# Mismatch at annealed InGaAs/InP: where the log formula holds

Hi Nomvula,

Yes, you can use the one-line formula for the peak mismatch, provided the group-III and group-V diffusivities differ by a factor between about 1.5 and 15. There it stays within 10 % of the value from the full interdiffusion profiles. Those limits are where the curve in panel (c) enters and leaves the grey band.

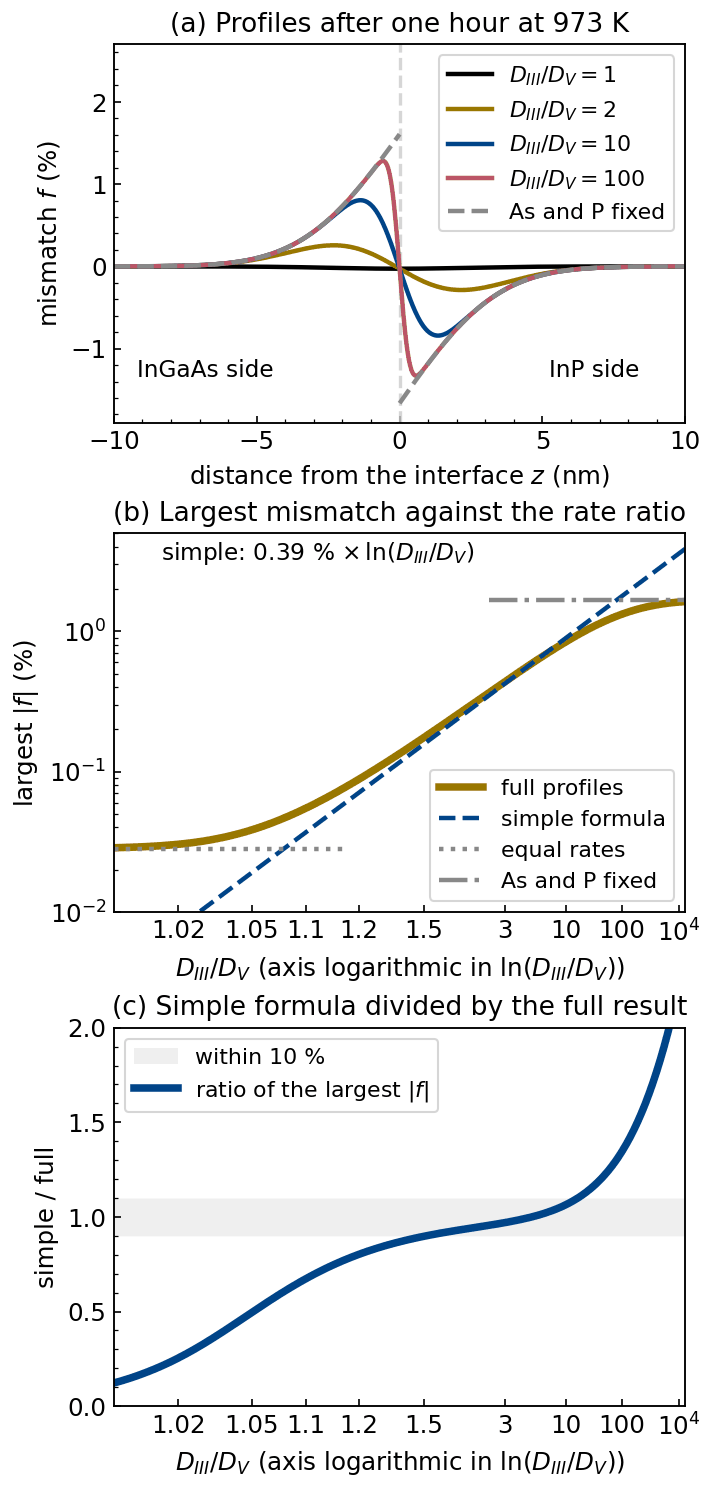

The formula is $|f|_{\max} \approx 0.39\,\% \times \ln(D_{III}/D_V)$, with $f$ the stress-free mismatch relative to InP. If group V is the faster sublattice, put in the inverse ratio.

For margins, find where the curve in (c) passes through 1. At rate ratios below that point the formula underestimates the peak; above it, the formula errs on the safe side. As a check, a ratio of 2 gives $0.39\,\% \times 0.693 = 0.27\,\%$, slightly shallower than the olive trough on the InP side of panel (a).

The two ends of the range matter differently:

- **Below 1.5**, the percentage error grows, but the absolute error stays under 0.03 % mismatch. The formula goes to zero at equal rates, while the full curve in (b) levels off at a small residual left by the product term in Vegard's law for two sublattices. That residual is itself no firmer than the lattice constants behind it, so if your tolerance is a few tenths of a percent, you can ignore this limit.
- **Above 15**, the error starts to cost you. At a ratio of 100 the formula gives 1.8 %, against the salmon trough at about 1.3 % in (a). The logarithm keeps growing, but the mismatch can't exceed the value for immobile As and P, the dash-dotted line in (b). Read the full curve here instead.

You can also run it backwards. A limit of 0.5 % on the peak allows $\ln(D_{III}/D_V) = 0.5/0.39 = 1.28$, a rate ratio of about 3.6, comfortably inside the range.

The 10 % is agreement with a model, not with a wafer. The model has thick layers, constant diffusivities that are the same in both materials, and no effect of strain or chemical preference on the diffusion. In a coherent stack, elastic energy would lower the peak; a preference of Ga for As or P can create mismatch even at equal rates. If your wells are only a few nanometres wide, send me the widths before you fix the anneal, because the thick-layer profiles may not apply.

Best,
Tomasz